# What the slope of $1/C^2$ measures

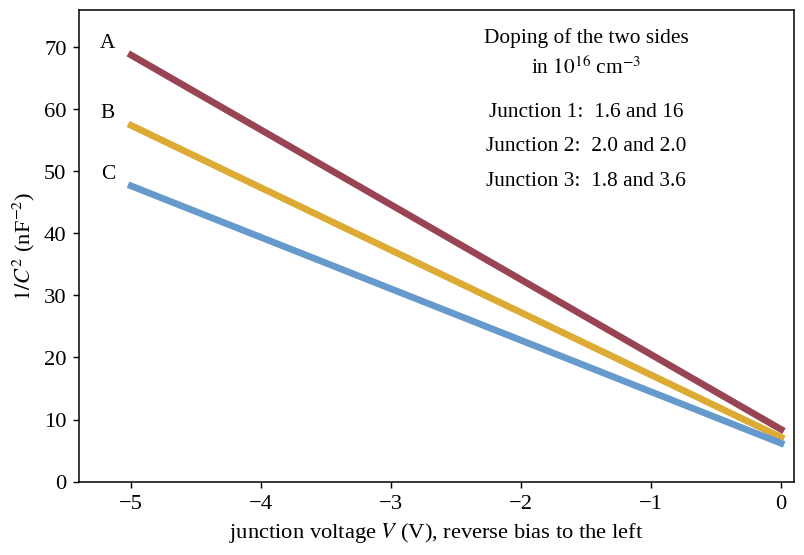

The slope of a straight $1/C^2$ plot is often said to give the doping of the lighter side: the steeper the line, the lighter that side. The lines here are calculated for abrupt, uniformly doped silicon junctions of equal area. By this rule, Junction 1 should be line A and Junction 2 line C.

## Two edges move

A change in bias moves both depletion edges, and each moves farther where the doping is lower. The slope therefore follows the sum

$$\left|\frac{d(1/C^2)}{dV}\right|\propto\frac{1}{N_A}+\frac{1}{N_D},$$

where $N_A$ and $N_D$ are the acceptor and donor densities. In units of $10^{-16}\ \mathrm{cm^3}$, the sum is 0.69 for Junction 1 and 1.00 for Junction 2, so Junction 2 must be steeper by a factor of 1.45. Compare how far each line climbs from 0 to −5 V: only one pair differs by that much. It fixes both junctions, and the rule has their order backwards.

Read with the one-sided formula, Junction 2 would be assigned $1.0\times10^{16}\ \mathrm{cm^{-3}}$, half the doping of either side. Its line is as straight as the others: straightness shows that the sum stays constant, not that one side dominates it.